# Equilibrium concentration of a neutral vacancy in silicon and its response to changed conditions

## Statement

In a silicon crystal at temperature $T$ and fixed pressure, neutral vacancies at low density have the equilibrium concentration

$$C_\mathrm{eq}=g\,N\,\exp\!\left(\frac{S_f}{k}\right)\exp\!\left(-\frac{H_f}{kT}\right).$$

The symbols have these meanings:

- $N$ is the density of lattice sites on which a vacancy can form.
- $g$ is the number of states of equal energy that one vacancy has on a given site, that is, the number of equivalent orientations times the number of spin states. A site of the perfect crystal counts as one state.
- $H_f$ is the formation enthalpy: the enthalpy change when one atom moves from the interior to a surface site and leaves a vacancy.
- $S_f$ is the formation entropy of the same process. It excludes the entropy of distributing vacancies over sites and the term $k\ln g$.
- $k$ is the Boltzmann constant.

Concentrations count vacancies per reference volume. This is the volume that the perfect crystal with the same number of atoms has at zero pressure and at the reference temperature $T_0$. With this convention $N$ is the same number at every temperature and pressure.

The premises are that vacancies do not interact, that they occupy a small fraction of the sites, and that surfaces or other sources and sinks can create and remove them until the free energy is at its minimum.

When one state (unprimed) is replaced by another (primed), the statement gives the response formula

$$\ln\frac{C'_\mathrm{eq}}{C_\mathrm{eq}}=\ln\frac{g'}{g}+\frac{S_f'-S_f}{k}-\left(\frac{H_f'}{kT'}-\frac{H_f}{kT}\right).$$

## The question

A silicon crystal is held just below its melting point, so that $T$ is set to $T_0$ = 1685 K. The model vacancy has an assumed formation enthalpy of 4 eV, an assumed formation entropy of 9 $k$ and an assumed degeneracy $g$ = 1, which means one orientation and spin zero. The assumed site density is 5 × 10²² $\mathrm{cm^{-3}}$. Enthalpy and entropy are taken as independent of temperature. All numerical results below are those of this model.

The reference concentration is $C_0$ = 4.40 × 10¹⁴ $\mathrm{cm^{-3}}$, and the fraction of vacant sites is 8.81 × 10⁻⁹.

In which direction, and by what factor, does the equilibrium concentration respond to each of these changes?

1. The crystal is cooled by 50 K, to $T_1$ = 1635 K, and equilibrium is restored.
2. The formation enthalpy is larger by 0.1 eV.
3. The formation entropy is larger by 2 $k$.
4. The entropy is larger as in change 3, and the enthalpy is larger by just the amount that keeps the concentration at $T_0$ unchanged. The crystal is then cooled to $T_1$.
5. The vacancy is distorted along any one of three equivalent axes, with spin zero, so that $g$ = 3. The values of $H_f$ and $S_f$ stay the same.
6. At $T_1$, a hydrostatic pressure of 0.1 GPa is applied to the crystal, which is assumed to remain solid.
7. The volume of the crystal is doubled, or its Fermi level is shifted by doping.
8. The crystal is cooled to $T_1$ as in change 1, but no vacancy can leave or disappear.

Each change starts from the reference state unless another state is named.

## Prediction by reasoning

**Change 1: the concentration falls.** Forming a vacancy absorbs heat, because $H_f$ is positive. The crystal draws this heat from its surroundings and lowers their entropy by $H_f/T$. At a lower temperature this entropy cost is greater, so fewer vacancies remain.

**Change 2: the concentration falls.** A larger enthalpy raises the same cost $H_f/T$ at fixed temperature.

**Change 3: the concentration rises.** Each vacancy now brings more entropy into the crystal. This gain does not depend on temperature, so the concentration is multiplied by the same factor at every temperature.

**Change 4: the concentration falls below that of the original vacancy at $T_1$.** The two vacancies are equally abundant at $T_0$. The altered one has the larger enthalpy and therefore the steeper dependence on temperature, so cooling reduces it more.

**Change 5: the concentration rises.** Every vacant site can now be realised in three ways instead of one. At equal $H_f$ and $S_f$ each of the three orientations is as abundant as the single state was before.

**Change 6: the concentration falls.** The atom that leaves the interior is added at the surface. If the neighbours of the vacancy keep their positions, the crystal grows by the volume of one site. Work against the pressure is then needed for each vacancy, and it adds to the enthalpy.

**Change 7: the concentration stays the same.** Twice the volume offers twice the sites, so the number of vacancies doubles and their density does not change. A neutral vacancy forms without exchanging electrons with the rest of the crystal, so the Fermi level does not enter its formation free energy. This second part assumes that doping leaves $g$, $N$, $H_f$ and $S_f$ as they were, and it concerns the neutral vacancies alone.

**Change 8: the actual concentration stays the same, while its equilibrium value falls.** The crystal becomes supersaturated. Removing a vacancy now lowers the free energy.

## Prediction by calculation

At the reference temperature the thermal energy $kT_0$ is 0.145 eV, and the ratio $H_f/kT_0$ is 27.5. This ratio sets the sensitivity to both temperature and enthalpy, since

$$\frac{\partial\ln C_\mathrm{eq}}{\partial\ln T}=\frac{H_f}{kT},\qquad \frac{\partial\ln C_\mathrm{eq}}{\partial\ln H_f}=-\frac{H_f}{kT}.$$

To first order, a rise of one percent in $T$ raises $\ln C_\mathrm{eq}$ by 0.275, and a rise of one percent in $H_f$ lowers it by the same amount.

### Change 1: cooling

With $g$, $S_f$ and $H_f$ fixed, the response formula becomes

$$\frac{C_1}{C_0}=\exp\!\left[-\frac{H_f}{k}\left(\frac1{T_1}-\frac1{T_0}\right)\right].$$

The factor is 0.431, and the new concentration is 1.90 × 10¹⁴ $\mathrm{cm^{-3}}$.

The initial slope $H_f/kT_0^2$ corresponds to 1.63 percent per kelvin. Extending this slope as a straight line in $C_\mathrm{eq}$ would give a factor of 0.183, which is too small. The finite change has to be calculated from the exponential.

The temperature $T_{10}$ at which the concentration has fallen to one tenth of $C_0$ follows from

$$\frac1{T_{10}}=\frac1{T_0}+\frac{k\ln 10}{H_f}.$$

It is 1555 K, which is 130 K below the reference temperature.

### Change 2: larger enthalpy

For an enthalpy increase $\Delta H$ at constant temperature,

$$\frac{C_2}{C_0}=\exp\!\left(-\frac{\Delta H}{kT_0}\right).$$

The factor is 0.502. To restore $C_0$ by heating, the ratio of enthalpy to temperature would have to return to its old value, which requires the temperature

$$T_0\left(1+\frac{\Delta H}{H_f}\right).$$

This is 1727 K. It lies above the melting point, so heating within the stable range of the solid cannot make up for the larger enthalpy.

### Change 3: larger entropy

For an entropy increase $\Delta S$,

$$\frac{C_3}{C_0}=\exp\!\left(\frac{\Delta S}{k}\right).$$

The factor is 7.39. The temperature has cancelled, as the reasoning required.

### Change 4: larger entropy with compensating enthalpy

The concentration at $T_0$ is unchanged if $\Delta H=T_0\,\Delta S$. Here this enthalpy increase is 0.290 eV. After cooling, the altered vacancy compares with the original one at the same temperature as

$$\frac{C_4(T_1)}{C_1}=\exp\!\left[\frac{\Delta S}{k}\left(1-\frac{T_0}{T_1}\right)\right].$$

The factor is 0.941. Two vacancies with the same concentration at one temperature can therefore differ in enthalpy and entropy, and a second temperature separates them.

### Change 5: more orientations

The concentration is proportional to $g$, so the factor is $g'/g$ = 3.0. The same result follows from $g=1$ if $k\ln 3$ is added to the entropy. Using both at once would count the orientations twice.

The increase can be cancelled by cooling to the temperature $T_g$ given by

$$\frac1{T_g}=\frac1{T_0}+\frac{k}{H_f}\ln\frac{g'}{g}.$$

This temperature is 1620 K.

### Change 6: pressure

Let $V_f$ be the formation volume, the volume change of the crystal when one vacancy forms. It is assumed to equal the volume of one site, $V_f=1/N$ = 20 Å$^3$, at all temperatures and pressures considered. The formation free energy then rises by $PV_f$, and

$$\frac{C_6}{C_1}=\exp\!\left(-\frac{PV_f}{kT_1}\right).$$

The work per vacancy is 0.0125 eV and the factor is 0.915. The sign of the response is opposite to the sign of $V_f$: if inward relaxation made $V_f$ negative, pressure would raise the concentration.

### Change 7: volume and Fermi level

Neither the crystal volume nor the Fermi level appears in the statement. Both factors are 1.

### Change 8: cooling with trapped vacancies

The concentration remains $C_0$, while the equilibrium value is now $C_1$. The supersaturation ratio is

$$\frac{C_0}{C_1}=\exp\!\left[\frac{H_f}{k}\left(\frac1{T_1}-\frac1{T_0}\right)\right].$$

It has the value 2.32. The free energy released per vacancy removed, at the start of removal, is

$$\mu=kT_1\ln\frac{C_0}{C_1}=H_f\left(1-\frac{T_1}{T_0}\right).$$

This is 0.119 eV. The entropy $S_f$ and the degeneracy $g$ have cancelled, because they affect the initial and the final equilibrium in the same way.

## Summary of the responses

| Change | Compared with | Direction | Factor in $C_\mathrm{eq}$ |
|---|---|---|---|
| 1. Cooling to $T_1$ | $C_0$ | falls | 0.431 |
| 2. Larger $H_f$ | $C_0$ | falls | 0.502 |
| 3. Larger $S_f$ | $C_0$ | rises | 7.39 |
| 4. Larger $S_f$ and $H_f$, at $T_1$ | $C_1$ | falls | 0.941 |
| 5. Three orientations | $C_0$ | rises | 3 |
| 6. Pressure at $T_1$ | $C_1$ | falls | 0.915 |
| 7. Volume or Fermi level | $C_0$ | unchanged | 1 |
| 8. Cooling, vacancies trapped | $C_0$ | falls; actual concentration unchanged | 0.431 |

Measured by the size of $\ln(C'/C)$, the entropy change in 3 has the largest effect among the single changes 1, 2, 3, 5 and 6. It is followed by the degeneracy, the cooling, the enthalpy and the pressure. This order belongs to the chosen sizes of the changes.

Which changes to the vacancy make its concentration fall more steeply on cooling, and which only shift it by a constant factor? The equilibrium concentration is plotted against temperature for the original vacancy, with $H_f$ = 4 eV, $S_f$ = 9 $k$ and $g$ = 1, and for the vacancies of changes 3, 4 and 5, all with $N$ = 5 × 10²² $\mathrm{cm^{-3}}$. On the logarithmic scale, a larger entropy alone or three orientations raise the curve by the same distance at every temperature, whereas the vacancy of change 4 meets the original one at $T_0$ and falls increasingly below it on cooling.

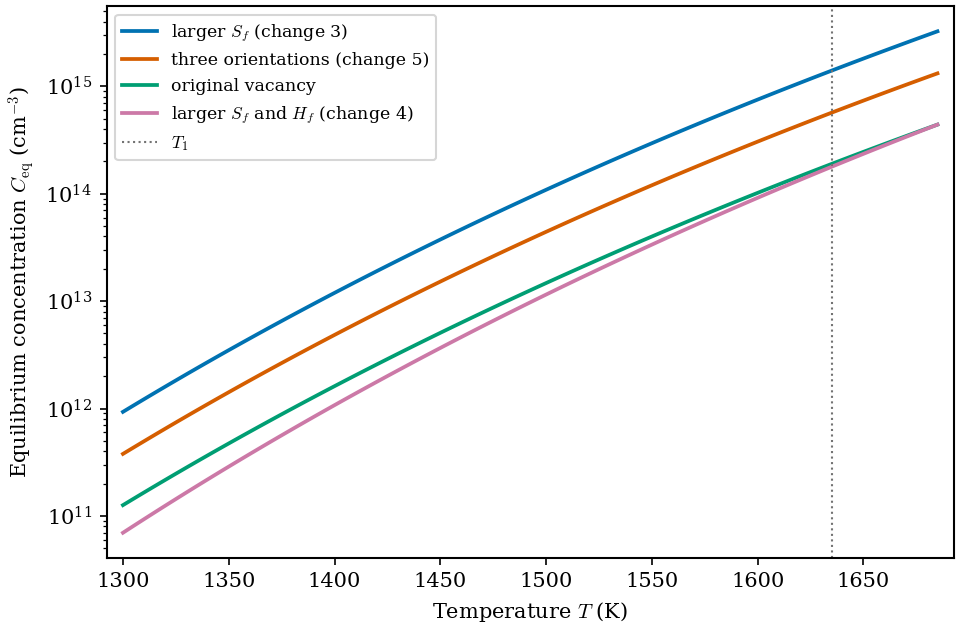

## Proof of the concentration formula

Take a crystal with a fixed number $M$ of atoms and with $n$ vacancies. Each atom removed from the interior occupies a new site at the surface, so the crystal has $M+n$ sites in all. The number of ways to choose the vacant sites and the internal state of every vacancy is

$$W=g^n\,\frac{(M+n)!}{M!\,n!}.$$

At fixed temperature and pressure, equilibrium is the minimum of the Gibbs free energy. Without interaction between vacancies it is

$$G(n)=G(0)+n\,(H_f-TS_f)-kT\ln W.$$

For large $M$ and $n$, Stirling's formula gives

$$\ln W=n\ln g+(M+n)\ln(M+n)-M\ln M-n\ln n.$$

Differentiation with respect to $n$ yields

$$\frac{\partial G}{\partial n}=H_f-TS_f-kT\ln\!\left(g\,\frac{M+n}{n}\right).$$

Setting this derivative to zero gives the fraction of vacant sites,

$$x=\frac{n}{M+n}=g\,\exp\!\left(\frac{S_f}{k}\right)\exp\!\left(-\frac{H_f}{kT}\right).$$

A solution with positive $n$ requires the right-hand side to be less than 1. The second derivative is

$$\frac{\partial^2G}{\partial n^2}=\frac{kT\,M}{n\,(M+n)}>0,$$

so the solution is a minimum.

The reference volume is $M/N$. The number of vacancies per reference volume is therefore

$$C_\mathrm{eq}=\frac{nN}{M}=\frac{N\,x}{1-x}.$$

At low density, $x\ll1$, this becomes $C_\mathrm{eq}=Nx$, which is the stated formula. The relative correction is $x/(1-x)$. In the reference state it amounts to 8.81 × 10⁻⁹.

## Proof of the response relations

**Response formula.** The logarithm of the concentration is

$$\ln C_\mathrm{eq}=\ln g+\ln N+\frac{S_f}{k}-\frac{H_f}{kT}.$$

Subtracting this expression for two states with the same $N$ gives the response formula. Changes 1 to 5 follow by inserting the altered quantities.

**Temperature slope.** For constant $H_f$ and $S_f$, differentiation gives

$$\frac{\partial\ln C_\mathrm{eq}}{\partial T}=\frac{H_f}{kT^2}.$$

The same slope holds if both quantities vary with temperature. At constant pressure $\partial H_f/\partial T=T\,\partial S_f/\partial T$, so the two additional terms in the derivative cancel. In that case $H_f$ is the enthalpy at the temperature where the slope is taken.

**Pressure.** The formation free energy $G_f=H_f-TS_f$ obeys $(\partial G_f/\partial P)_T=V_f$. For constant $V_f$, integration from zero pressure gives

$$G_f(P)=G_f(0)+PV_f.$$

Since $C_\mathrm{eq}=gN\exp(-G_f/kT)$, the factor for change 6 follows.

**Trapped vacancies.** At low density $n/(M+n)$ equals $C/N$. The derivative of the free energy at temperature $T$ is then

$$\mu=\frac{\partial G}{\partial n}=H_f-TS_f+kT\ln\frac{C}{gN}=kT\ln\frac{C}{C_\mathrm{eq}(T)}.$$

Inserting $C=C_0$ and $T=T_1$ gives the free energy stated for change 8. It is positive for $T_1<T_0$, so removing vacancies lowers the free energy until the concentration reaches $C_1$.